\section*{Comments on the lean of a two-layer spacer}

\paragraph{The claim, with its symbols.}
A spacer of height $H$ and total width $w$ stands on a rigid base. It consists of two bonded upright layers of thicknesses $t_1$ and $t_2$, with $t_1+t_2=w$ and equal elastic constants. Freed from each other, the layers would differ in vertical strain by $e$. The tip then moves sideways by
\begin{equation}
\delta=\frac{3\,e\,t_1t_2H^2}{w^3},
\qquad
|\delta|\le\frac{3\,|e|\,H^2}{4w},
\label{claim}
\end{equation}
and for $e\neq0$ the bound is reached at $t_1=t_2$. The comparison is made at fixed $e$, $H$ and $w$.

\paragraph{``Consider a bilayer'': the premises.}
Let $z$ run upward from the base, $x$ across the width from $-w/2$ to $w/2$, and $y$ along the line. Layer 1 fills $-w/2<x<x_i$ and layer 2 fills $x_i<x<w/2$, where
\begin{equation}
x_i=-\frac w2+t_1=\frac{t_1-t_2}{2}.
\label{interface}
\end{equation}
The derivation uses five premises.
\begin{enumerate}
\item Both layers are isotropic and linearly elastic, with the same Young modulus $Y$ and Poisson ratio $\nu$, and they do not slip on each other.
\item The line is long and its length is held by the base, so that the total strain along $y$ is zero. The stress across the width, $\sigma_x$, is zero.
\item Cross sections stay straight and normal to the centre line $x=0$.
\item The base fixes the position and the direction of the centre line at $z=0$. No load acts on the sides or on the top, and weight is left out.
\item The slope of the centre line is small. This premise is lifted in a later comment.
\end{enumerate}
Tensile stress and elongation count as positive. A positive $\delta$ points towards layer 2.

\paragraph{``Mismatch strain'': which strain is meant?}
Suppose that layer $i$, cut free on all sides, would change every length by the fraction $a_i$. The spacer cannot follow this change along $y$, and the fraction $\nu$ of the hindered strain is added in the vertical direction. Hooke's law with $\sigma_x=0$ reads
\begin{equation}
0=\frac{\sigma_y-\nu\sigma_z}{Y}+a_i,
\qquad
\varepsilon_z=\frac{\sigma_z-\nu\sigma_y}{Y}+a_i .
\label{hooke}
\end{equation}
The first equation gives $\sigma_y=\nu\sigma_z-Ya_i$. Inserted in the second, it yields
\begin{equation}
\sigma_z=E\,(\varepsilon_z-e_i),
\qquad
E=\frac{Y}{1-\nu^2},
\qquad
e_i=(1+\nu)\,a_i .
\label{planestrain}
\end{equation}
The strain that belongs in the claim is therefore
\begin{equation}
e=e_1-e_2=(1+\nu)(a_1-a_2).
\label{mismatch}
\end{equation}
Inserting $a_1-a_2$ itself would lose the factor $1+\nu$. With $e>0$, layer 1 is the one that would be taller.

\paragraph{``The strain is linear'': where the sign comes from.}
Let $u(z)$ be the sideways displacement of the centre line and $v(z)$ its vertical displacement. A section that stays normal to the centre line turns through the angle $u'$, so a point at $x$ has the vertical displacement $v-xu'$. Differentiation with respect to $z$ gives
\begin{equation}
\varepsilon_z=\varepsilon_0-\kappa x,
\qquad
\varepsilon_0=v',\quad \kappa=u'' .
\label{kinematics}
\end{equation}
For $\kappa>0$ the side at negative $x$ is stretched relative to the centre line, and the tip bends towards positive $x$. This matches a taller layer 1 on the left.

\paragraph{``No net force and no net moment'': why the clamp does not spoil this.}
Cut the spacer at any height and consider the part above the cut. Nothing loads its top or its sides, so the stress on the cut must have zero resultant and zero moment. The argument holds for every cut, down to the base. The clamp thus fixes position and direction but supplies neither a force nor a moment. Per unit length of line,
\begin{equation}
\int_{-w/2}^{w/2}\sigma_z\,dx=0,
\qquad
\int_{-w/2}^{w/2}x\,\sigma_z\,dx=0 .
\label{balance}
\end{equation}
The two conditions have the same form at every $z$, so $\varepsilon_0$ and $\kappa$ do not depend on $z$. The stress $\sigma_z$ then depends on $x$ alone. With zero shear stress it satisfies local equilibrium in the interior and leaves the side faces free. On the top face, premise 3 replaces the pointwise condition $\sigma_z=0$ by the two resultants in \eqref{balance}.

\paragraph{``It follows that'': the two integrals.}
Since $\int x\,dx$ vanishes over the full width, the force condition gives
\begin{equation}
\varepsilon_0=\frac{e_1t_1+e_2t_2}{w}.
\label{eps0}
\end{equation}
In the moment condition $\varepsilon_0$ drops out for the same reason. What remains is
\begin{equation}
-\kappa\frac{w^3}{12}
=e_1\int_{-w/2}^{x_i}x\,dx+e_2\int_{x_i}^{w/2}x\,dx
=-\frac{e_1-e_2}{2}\left(\frac{w^2}{4}-x_i^2\right).
\label{moment}
\end{equation}
The bracket factorises into the two thicknesses:
\begin{equation}
\frac{w^2}{4}-x_i^2=\left(\frac w2+x_i\right)\left(\frac w2-x_i\right)=t_1t_2 .
\label{factor}
\end{equation}
Hence
\begin{equation}
\kappa=\frac{6\,e\,t_1t_2}{w^3}.
\label{curvature}
\end{equation}
The modulus $E$ multiplied every term and has cancelled. A stiffer material, with the same $e$ and with both layers stiffened alike, leans by the same amount under a larger internal stress.

\paragraph{``Integrate twice'': from curvature to lean.}
The base imposes $u(0)=0$ and $u'(0)=0$. With constant $\kappa$,
\begin{equation}
u(z)=\frac{\kappa z^2}{2},
\qquad
\delta=u(H)=\frac{\kappa H^2}{2}=\frac{3\,e\,t_1t_2H^2}{w^3}.
\label{lean}
\end{equation}
The slope at the tip is $\kappa H=2\delta/H$, so the measured lean and height also give the slope that premise 5 requires to be small.

\paragraph{``Clearly greatest for equal layers'': the missing line.}
No derivative is needed. From $4t_1t_2=(t_1+t_2)^2-(t_1-t_2)^2$ one obtains
\begin{equation}
\delta=\frac{3\,e\,H^2}{4w}\left[1-\left(\frac{t_1-t_2}{w}\right)^2\right].
\label{square}
\end{equation}
The bracket lies between 0 and 1 and equals 1 when $t_1=t_2$, and at no other division. This proves the bound and identifies the maximum at once. The loss is quadratic in the thickness difference: a division into one quarter and three quarters still gives $3/4$ of the largest lean.

Equation \eqref{square} also describes a transformed layer that grows inward from one face at fixed $e$ and fixed $w$. The lean rises until half the width has transformed, then falls, and returns to zero when the whole width has transformed. The largest lean thus belongs to an intermediate state, and a straight final spacer does not show that it stood straight on the way.

\paragraph{``At given thickness'': which thickness?}
The maximum moves if another quantity is held fixed. Suppose that layer 1 keeps its thickness and layer 2 is added to it, so that $w$ grows. With $s=t_2/t_1$,
\begin{equation}
\delta=\frac{3\,e\,H^2}{t_1}\,\frac{s}{(1+s)^3},
\qquad
\frac{d}{ds}\,\frac{s}{(1+s)^3}=\frac{1-2s}{(1+s)^4}.
\label{added}
\end{equation}
The derivative changes from positive to negative at $s=1/2$, where $\delta=4eH^2/(9t_1)$. An added layer therefore does most when it is half as thick as its support. Conversion of part of an existing spacer at fixed width does most at equal thicknesses. The two statements answer different questions, and \eqref{lean} contains both.

\paragraph{``For a thin film'': the tempting shortcut.}
For $t_2/t_1\to0$, equation \eqref{curvature} tends to Stoney's form
\begin{equation}
\kappa_{\rm thin}=\frac{6\,e\,t_2}{t_1^2},
\qquad
\frac{\kappa_{\rm thin}}{\kappa}=\left(\frac{w}{t_1}\right)^3 .
\label{stoney}
\end{equation}
The second relation holds at every thickness. If layer 2 takes a quarter of the width, the thin-film form is too large by the factor $(4/3)^3$, which is more than 2. The shortcut has no maximum in $t_2$ at fixed $w$, because its numerator grows while its denominator shrinks. The bound in \eqref{claim} is therefore lost with it.

\paragraph{``The layers relax by bending'': how far?}
Bending does not remove the stress. For equal layers, $\varepsilon_0-e_1=-e/2$ and $\kappa w/2=3e/4$. The stress in layer 1 is then
\begin{equation}
\sigma_z(0^-)=-\frac{Ee}{2},
\qquad
\sigma_z\!\left(-\frac w2\right)=+\frac{Ee}{4}.
\label{stress}
\end{equation}
For $e>0$, the taller layer is compressed at the interface and stretched at its outer face. Layer 2 carries the opposite stresses at the mirrored points. The sign change within one layer is what lets both resultants in \eqref{balance} vanish while the mismatch persists.

\paragraph{``Of equal modulus'': what the condition does.}
Let the two layers have different plane-strain moduli $E_1$ and $E_2$, and let $e$ again be the difference of their force-free vertical strains. Layer 1 carries the force $-P$ and layer 2 the force $+P$ per unit length of line. Their mid-planes are $w/2$ apart, so the zero total moment requires
\begin{equation}
\frac{Pw}{2}=\frac{\kappa}{12}\left(E_1t_1^3+E_2t_2^3\right).
\label{couple}
\end{equation}
At the interface the two layers must have the same strain:
\begin{equation}
e_1-\frac{P}{E_1t_1}-\frac{\kappa t_1}{2}
=e_2+\frac{P}{E_2t_2}+\frac{\kappa t_2}{2}.
\label{compat}
\end{equation}
Eliminating $P$ gives
\begin{equation}
e=\kappa\left[\frac w2+\frac{1}{6w}\left(t_1^2+t_2^2+\frac{E_1t_1^3}{E_2t_2}+\frac{E_2t_2^3}{E_1t_1}\right)\right].
\label{general}
\end{equation}
The last two terms have the product $t_1^2t_2^2$. By the inequality between arithmetic and geometric means, their sum is at least $2t_1t_2$. The round bracket is then at least $(t_1+t_2)^2=w^2$, and
\begin{equation}
|e|\ge|\kappa|\left(\frac w2+\frac w6\right)
\quad\Longrightarrow\quad
|\delta|=\frac{|\kappa|H^2}{2}\le\frac{3\,|e|\,H^2}{4w}.
\label{generalbound}
\end{equation}
The bound is the same as before. Equality holds when the two last terms are equal, that is, when
\begin{equation}
E_1t_1^2=E_2t_2^2 .
\label{optimum}
\end{equation}
Equal moduli are thus needed for the simple formula \eqref{lean} and for the maximum to lie at equal thicknesses, but not for the ceiling on the lean. With unequal moduli the worst division makes the stiffer layer the thinner one.

Does a stiffer layer 1 change the largest possible lean, or only the division at which it occurs? The figure shows $|\delta|$ from \eqref{general}, divided by $\delta_{\max}=3|e|H^2/(4w)$, against $t_1/w$ at fixed $e$, $H$ and $w$, for $E_1/E_2=1$, 4 and 9. All three curves touch the same ceiling, but the point of contact moves from $t_1/w=1/2$ to $1/3$ and $1/4$ as layer 1 becomes stiffer.

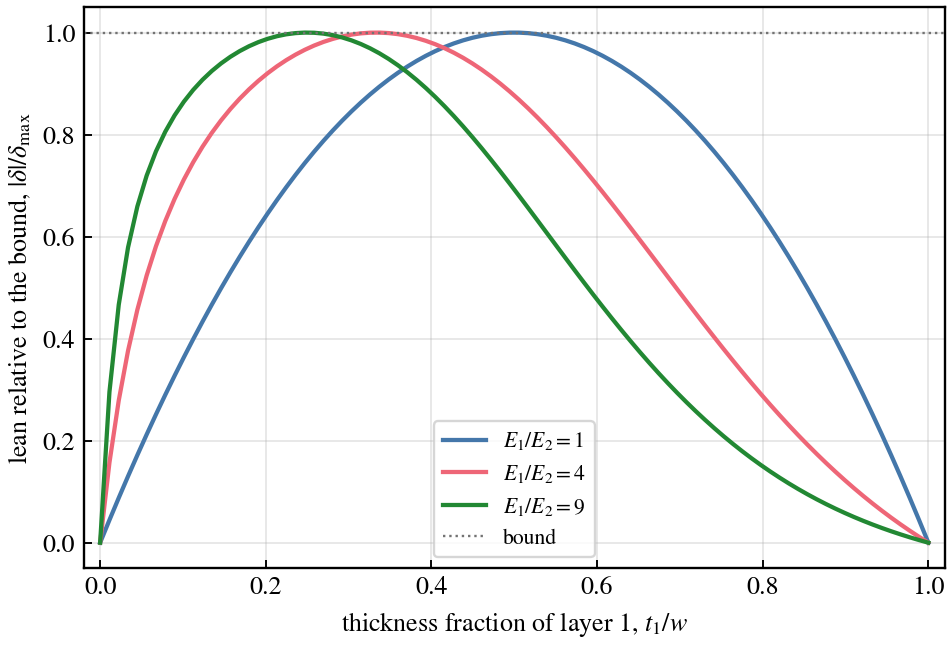

\paragraph{``For small slopes'': does a large rotation break the bound?}
Return to equal moduli and let the section turn through a finite angle $\varphi(z)$, with $z$ measured in the unstrained spacer. If sections stay straight, normal and of unchanged width, a fibre at $x$ has the strain $\varepsilon_0-x\varphi'$. This is \eqref{kinematics} with $\kappa=\varphi'$. With the same linear stress law and unloaded surfaces, \eqref{eps0} and \eqref{curvature} stand, and $\varphi=\kappa z$. The sideways displacement of the tip becomes
\begin{equation}
\delta_{\rm arc}=(1+\varepsilon_0)\int_0^H\sin(\kappa z)\,dz
=(1+\varepsilon_0)\,\frac{1-\cos\kappa H}{\kappa}.
\label{arc}
\end{equation}
Since $1-\cos\theta=2\sin^2(\theta/2)\le\theta^2/2$, the fraction has at most the magnitude $|\kappa|H^2/2$. For $-1<\varepsilon_0\le0$, which covers a spacer with one unchanged and one shrunken layer, the bound therefore survives finite rotation.

\paragraph{A titanium dioxide spacer with a partly crystallized side.}
Take a model spacer of width 16 nm and height 80 nm. A side layer of thickness 4 nm is partly crystallized and plays the part of layer 2. The remaining 12 nm are unchanged, so $a_1=0$. The model assumes that the side layer, if free, would shrink by 0.8\% in every direction. It also assumes a Poisson ratio of 0.25 and equal elastic constants in both layers. The results belong to this model.

Equation \eqref{mismatch} gives the mismatch $e=$ 1\%. The lean from \eqref{lean} is
\begin{equation}
\delta=\frac{3\,e\,t_1t_2H^2}{w^3}=\text{2.25 nm},
\label{number}
\end{equation}
directed towards the crystallized side. The slope at the tip is 0.0563, and the finite-rotation formula \eqref{arc} gives 2.24 nm. If the same mismatch extended through half the width, the lean would reach its ceiling,
\begin{equation}
\delta_{\max}=\frac{3\,e\,H^2}{4w}=\text{3 nm}.
\label{maxnumber}
\end{equation}
The quarter-width layer already produces the fraction 0.750 of this maximum, as \eqref{square} requires.